# Discrete rim contacts on a resistive seed: limits and scaling

## Premises and signs

I take a seed film of radius $R$ and uniform sheet resistance $R_s$. The plating current density $i=I/(\pi R^2)$ is uniform. Conventional current enters the film from the electrolyte and leaves through $N$ equal, equally spaced rim contacts, tied to one bus without contact resistance. The rest of the rim is insulated. With $\phi$ the film potential,

$$\nabla^2\phi=-R_s i ,\qquad \mathbf K=-\nabla\phi/R_s ,$$

where $\mathbf K$ is the sheet current. A contact is therefore a low point of $\phi$.

My model case is a 150 mm wafer with 8 contacts. I assume $R_s=$ 0.2 Ω per square, $i=$ 10 mA/cm² and contacts that cover 2 mm of rim each. The total current is then $I=$ 1.77 A. All voltages below belong to this model.

## What dimensional analysis fixes

The equation is linear, so every voltage is proportional to $R_sI$. I use the unit

$$V_0=\frac{R_sI}{\pi},$$

which is 112 mV here. The remaining variables are $N$, the contact size divided by $R$, and the position $(\rho,\theta)$ with $\rho=r/R$. At fixed $I$, enlarging wafer and contacts together changes no voltage. At fixed $i$, the same enlargement multiplies every voltage by the square of the length factor, because $V_0=R_siR^2$.

## Point contacts: the whole field

I split $\phi$ into a bowl and a harmonic part:

$$\phi=-\frac{V_0}{4}\rho^2+\psi .$$

The bowl alone carries a uniform outflow $I/(2\pi R)$ per unit rim length. Point contacts at $\theta_k=2\pi k/N$ add the angular harmonics

$$K_r-\frac{I}{2\pi R}=\frac{I}{\pi R}\sum_{m\ge1}\cos(mN\theta).$$

Each harmonic continues inward as $\rho^{mN}$. Matching the radial derivative gives, for $\rho<1$,

$$\psi=-\frac{V_0}{N}\sum_{m\ge1}\frac{\rho^{mN}\cos(mN\theta)}{m}
=\frac{V_0}{2N}\ln\!\left(1-2\rho^N\cos N\theta+\rho^{2N}\right).$$

At the rim midpoint between contacts $\psi=(V_0/N)\ln2$. At a small distance $a$ from a contact, $\psi\to(V_0/N)\ln(Na/R)$. This value is constant on a small semicircle to leading order in $Na/R$, so the semicircle can be replaced by an equipotential half-disk contact of radius $a$. Subtracting,

$$\boxed{\Delta V=\frac{R_sI}{\pi N}\ln\frac{2R}{Na}}\qquad (a\ll R/N).$$

The midpoint lies above the contact by this amount.

## Contact size: from points to a closed ring

To find the correction and the opposite limit I take contacts that are rim arcs of half-width $h$, and set $\beta=Nh/R$, with $0<\beta<\pi$. The map $\zeta=(re^{i\theta}/R)^N$ folds all contacts onto one arc $|\alpha|<\beta$ of the unit circle. I try

$$\psi=\frac{V_0}{N}\int \ln|\zeta-e^{i\alpha}|\,d\mu(\alpha),\qquad \sin\frac{\alpha}{2}=s\sin t,\quad d\mu=\frac{dt}{\pi},$$

with $s=\sin(\beta/2)$ and $-\pi/2<t<\pi/2$. The radial derivative of each logarithm on the circle, away from its source, is $1/2$. This cancels the outflow of the bowl, so the open rim is insulated.

The contact must also be equipotential. For a point $\alpha_0$ on the arc, with parameter $t_0$, the evenness of $\mu$ lets me average the logarithms for $\alpha_0$ and $-\alpha_0$. Their product contains

$$\sin\frac{\alpha-\alpha_0}{2}\,\sin\frac{\alpha+\alpha_0}{2}=s^2\sin(t-t_0)\sin(t+t_0).$$

The mean of $\ln|2\sin t|$ over a period is zero, so $\psi=(V_0/N)\ln s$ everywhere on the contact. The bowl is constant along the rim, and the trial solution satisfies all conditions.

At the midpoint $|\zeta-e^{i\alpha}|=2\cos(\alpha/2)$. With $c=\cos(\beta/2)$,

$$4\cos^2\frac{\alpha}{2}=\left|(1+c)+(1-c)e^{2it}\right|^2 ,$$

and the mean of the logarithm of the modulus is $\ln(1+c)$. Hence

$$\Delta V=\frac{V_0}{N}\ln\frac{1+\cos(\beta/2)}{\sin(\beta/2)}=\frac{V_0}{N}\ln\cot\frac{\beta}{4}.$$

This holds for any arc width below contact overlap. The two ends are as follows.

- **Narrow arcs.** $\ln\cot(\beta/4)=\ln(4/\beta)-\beta^2/48+\dots$ Comparison with the boxed result gives $a=h/2$, a quarter of the full contact width.
- **Narrow gaps.** Let $g=\pi/N-h/R$ be half the angle of a gap. Then $\ln\cot(\beta/4)=Ng/2+(Ng)^3/48+\dots$, and $\Delta V\to R_sIg/(2\pi)$. At fixed gap angle the leading penalty does not depend on $N$.

Since $\tan x>x$ for $0<x<\pi/2$, the first asymptote $\ln(4/\beta)$ is an upper bound. The second, $(\pi-\beta)/2$, is a lower bound because all terms of its expansion are positive. Their separation $\ln(4/\beta)-(\pi-\beta)/2$ has zero derivative at $\beta=2$, where it is least and equals $\ln2+1-\pi/2=$ 0.122. I place the crossover there. It corresponds to a full contact width $4R/N$, or 37.5 mm in the model.

The crossover from narrow arcs to narrow gaps is plotted as the scaled penalty $N\Delta V/V_0$ against $\beta$, so that no value of $N$, $R$ or $V_0$ has to be fixed. The exact curve runs between its two asymptotes, close to the logarithm for small $\beta$ and to the straight line as $\beta\to\pi$. The asymptotes come closest at the marked $\beta=2$ without touching.

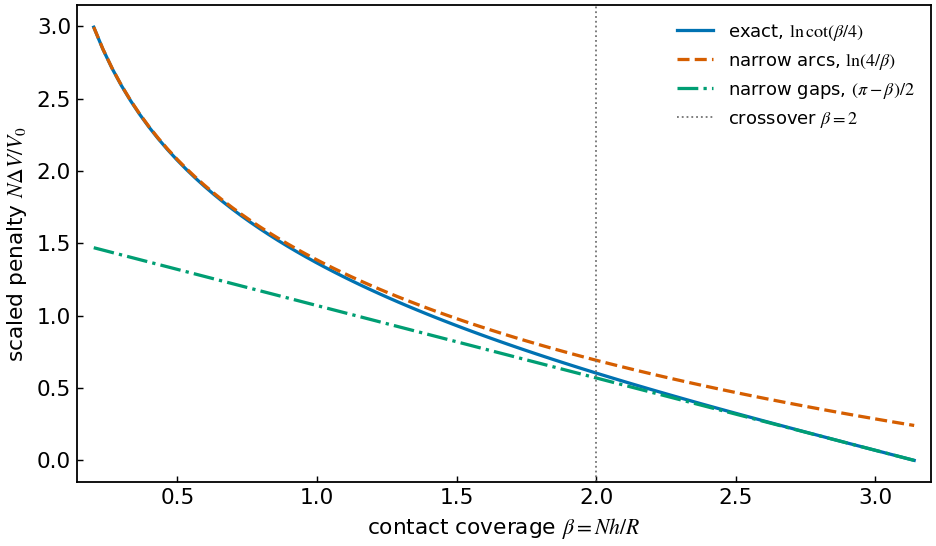

For the assumed contacts $a=$ 0.500 mm and $\beta=$ 0.107. The logarithmic formula gives $\Delta V=$ 51.0 mV. The leading size correction lowers it by 3.33 µV.

## Number of contacts

Write $\Lambda=\ln[2R/(Na)]$. In the narrow-contact regime the local exponents are

$$\frac{\partial\ln\Delta V}{\partial\ln N}=-1-\frac1\Lambda,\qquad
\frac{\partial\ln\Delta V}{\partial\ln a}=-\frac1\Lambda,\qquad
\left.\frac{\partial\ln\Delta V}{\partial\ln R}\right|_{i}=2+\frac1\Lambda .$$

In the model they are −1.28, −0.276 and 2.28. If I instead divide a fixed total contact length among more contacts, $\beta$ stays fixed and $\Delta V\propto1/N$ at any coverage.

At the small end, $N=1$ gives $V_0\ln(2R/a)$ between the contact and the opposite rim point. At the large end with fixed width, the contacts merge when $\beta\to\pi$ and the penalty goes to zero through the narrow-gap law.

Two further crossovers involve the bowl, whose depth from centre to rim is $V_0/4$, or 28.1 mV.

**Centre against midpoint.** Since $\psi(0)=0$, the centre lies above the midpoint by

$$V_0\left[\frac14-\frac{\ln(1+\cos(\beta/2))}{N}\right].$$

For narrow contacts this changes sign at $N=4\ln2=$ 2.77. With one or two narrow contacts the midpoint is higher. With three or more contacts the centre is higher at every coverage, because $\ln(1+\cos(\beta/2))<\ln2$.

**Penalty against bowl.** Setting $\Lambda/N=1/4$ gives

$$N_*=4\,W\!\left(\frac{R}{2a}\right),$$

where $W$ is the principal Lambert function, defined by $We^W=R/(2a)$. The narrow-contact penalty falls with $N$, so it exceeds the bowl below $N_*$. Here $N_*=$ 12.7, and 8 contacts lie below it.

## How deep the ripple reaches

At fixed radius I compare the angle midway between contacts with the angle of a contact. For point contacts

$$\delta V(r)=\frac{V_0}{N}\ln\frac{1+\rho^N}{1-\rho^N}.$$

**Deep inside**, $\rho^N\ll1$, this is

$$\delta V=\frac{2V_0}{N}\rho^N\left(1+\frac{\rho^{2N}}{3}+\dots\right).$$

The leading angular ripple therefore decays as $(r/R)^N$. For arcs its amplitude carries the factor $\int\cos\alpha\,d\mu=\cos^2(\beta/2)$, so width changes the amplitude and leaves the exponent alone.

**Near the rim**, at depth $d=R-r$ with $a\ll d\ll R/N$,

$$\delta V=\frac{V_0}{N}\left[\ln\frac{2R}{Nd}-\frac{d}{2R}+\dots\right].$$

The depth has taken the place of the contact radius.

For the crossover I let $N\to\infty$ at fixed $u=Nd/R$, so that $\rho^N\to e^{-u}$. The leading forms $\ln(2/u)$ and $2e^{-u}$ meet at $u=$ 0.853. The scale of the ripple depth is thus $R/N$. The factor $\rho^N$ falls to $1/e$ at

$$d_e=R\left(1-e^{-1/N}\right)=\frac RN\left(1-\frac1{2N}+\dots\right),$$

which is 8.81 mm in the model. At half radius $\delta V$ is 0.110 mV.

## One failed contact by superposition

I keep $I$ fixed and remove the contact at $\theta=0$. Let $x_k$ be the current fractions, with $x_0=0$ and $\sum x_k=1$. For narrow contacts

$$\psi=V_0\sum_kx_k\ln|\rho e^{i\theta}-e^{i\theta_k}| .$$

I collect the potentials at the $N$ sites in a matrix $L$ with diagonal entries $\ln(a/R)$ and off-diagonal entries $\ln[2|\sin(\pi(j-k)/N)|]$. The surviving contacts share the bus value $v$, and the failed site lies above it by an unknown $S$, both in units of $V_0$:

$$Lx=v\mathbf 1+S\mathbf e_0 .$$

The matrix is circulant, so its modes are $e^{2\pi iqk/N}$. I call its eigenvalues $-\Lambda_q$. The product $\prod_{k=1}^{N-1}2\sin(\pi k/N)=N$ gives $\Lambda_0=\ln[R/(Na)]$. For the others I insert $\ln[2\sin(\theta/2)]=-\sum_m\cos(m\theta)/m$, which selects $m\equiv0,\pm q$ modulo $N$. Grouping the terms in blocks of $N$ gives

$$\Lambda_q=\Lambda_0-\gamma-\tfrac12\left[\psi_0\!\left(\tfrac qN\right)+\psi_0\!\left(1-\tfrac qN\right)\right],\qquad 1\le q\le N-1,$$

with $\psi_0$ the digamma function and $\gamma$ Euler's constant.

Now I superpose the uniform pattern and the response to the excess at the failed site:

$$x_k=\frac1N\left[1-S\sum_{q=1}^{N-1}\frac{\cos(2\pi qk/N)}{\Lambda_q}\right].$$

The condition $x_0=0$ fixes the excess, and the uniform mode fixes the bus:

$$\boxed{S=\left(\sum_{q=1}^{N-1}\frac1{\Lambda_q}\right)^{-1}},\qquad v=-\frac{\Lambda_0+S}{N}.$$

For $N=2$ this yields $S=\ln(2R/a)$, the single-contact result above.

With $x_0=0$ inserted, $x_k=(S/N)\sum_q[1-\cos(2\pi qk/N)]/\Lambda_q$, which is positive for every survivor. Each logarithm is concave in $\theta$ along the open gap, so the symmetric point, the failed site, is the maximum of its gap.

| Model result, fixed total current | Value |
|---|---|
| Healthy midpoint above contact | 51.0 mV |
| Failed site above bus | 82.3 mV |
| Healthy centre above bus | 69.3 mV |
| Centre above bus after failure | 79.6 mV |
| Current share of each neighbour | 15.7 % |
| Current share of the opposite contact | 13.5 % |

The failure raises the centre by $V_0S/N$. In this model the failed site ends up above the centre, whereas the healthy midpoints lie below it.

### Limits of the failure penalty

**Very small contacts.** The trace of $L$ gives $\sum_{q\ge1}\Lambda_q=(N-1)\ln(R/a)+\ln N$. The harmonic mean of positive numbers does not exceed their arithmetic mean, so

$$S\le\frac1{N-1}\left[\ln\frac Ra+\frac{\ln N}{N-1}\right].$$

As $a\to0$ at fixed $N$, the differences among the $\Lambda_q$ stay fixed while their mean grows. The bound is then approached, with a leading deficit equal to the variance of the $\Lambda_q$ divided by $(N-1)$ times their mean. For the model the bound is 85.3 mV.

**Equal forced currents.** If separate sources impose $I/(N-1)$ on each survivor, superposition puts the failed site above contact $k$ by

$$\frac{V_0}{N-1}\ln\frac{2R\sin(\pi k/N)}{a}.$$

That is 76.2 mV above a neighbour and 91.7 mV above the opposite contact. The average over survivors is the bound just found.

**Many contacts.** At fixed $Na/R$ the sum over $q$ becomes $N$ times an integral over $y=q/N$:

$$NS\to\left[\int_0^1\frac{dy}{\Lambda_0-\gamma-\frac12[\psi_0(y)+\psi_0(1-y)]}\right]^{-1}.$$

Both $S$ and the healthy penalty then scale as $1/N$. With the model's $Na/R$ held fixed, the limiting ratio of failed to healthy penalty is 1.57. At $N=$ 8 the ratio is 1.61.

### The ripple becomes a tilt

Failure breaks the $N$-fold symmetry. For $N\ge3$ the first harmonic of $\psi$ is

$$\psi_1=V_0\frac{S}{\Lambda_1}\frac rR\cos\theta .$$

It decays inward as $r/R$ instead of $(r/R)^N$. At half radius its difference between the failed side and the opposite side is 11.8 mV. Equal forced currents would replace $S/\Lambda_1$ by $1/(N-1)$. For $N\ge4$ the bus reduces the tilt, because $\Lambda_1=\Lambda_{N-1}$ is the largest value of $\Lambda_q$ for $1\le q\le N-1$ and the others are smaller: the digamma function is concave, so the bracket in $\Lambda_q$ is lowest at the ends of the range of $q$.

## Sheet resistance and the uniform-current premise

To see where uniform plating ends, I let the current respond linearly, $i=(\phi_s-\phi)/\rho_p$, with constant solution potential $\phi_s$ and area resistance $\rho_p$. Then $\phi-\phi_s$ obeys

$$\nabla^2(\phi-\phi_s)=\kappa^2(\phi-\phi_s),\qquad \kappa^2=R_s/\rho_p .$$

With a closed ring contact, $i\propto I_0(\kappa r)$, where $I_n$ is the modified Bessel function. The rim-to-centre current ratio is $1+\kappa^2R^2/4+\dots$, so I set the crossover of the bowl at $\kappa R=2$.

With discrete contacts, inserting the uniform-current potential gives the first-order current difference between contact and midpoint, relative to the mean:

$$\frac{\Delta V}{\rho_p i}=\kappa^2R^2\,\frac{\Lambda}{N}.$$

The $N$-fold ripple has the radial profile

$$\frac{I_N(\kappa r)}{I_N(\kappa R)}=\left(\frac rR\right)^N\left[1-\frac{\kappa^2(R^2-r^2)}{4(N+1)}+\dots\right].$$

For $\kappa r\gg N^2$ it becomes $\sqrt{R/r}\,e^{-\kappa(R-r)}$. The two leading decay rates at the rim, $N/R$ and $\kappa$, are equal at $\kappa R=N$.

With an assumed $\rho_p=$ 50 Ω cm², $\kappa R=$ 0.474. The contact-to-midpoint current difference is 10.2 % of the mean. The bowl crossover lies at $R_s=$ 3.56 Ω per square and the ripple crossover at 56.9 Ω per square. Raising $R_s$ thus first disturbs the radial uniformity and later the $(r/R)^N$ law.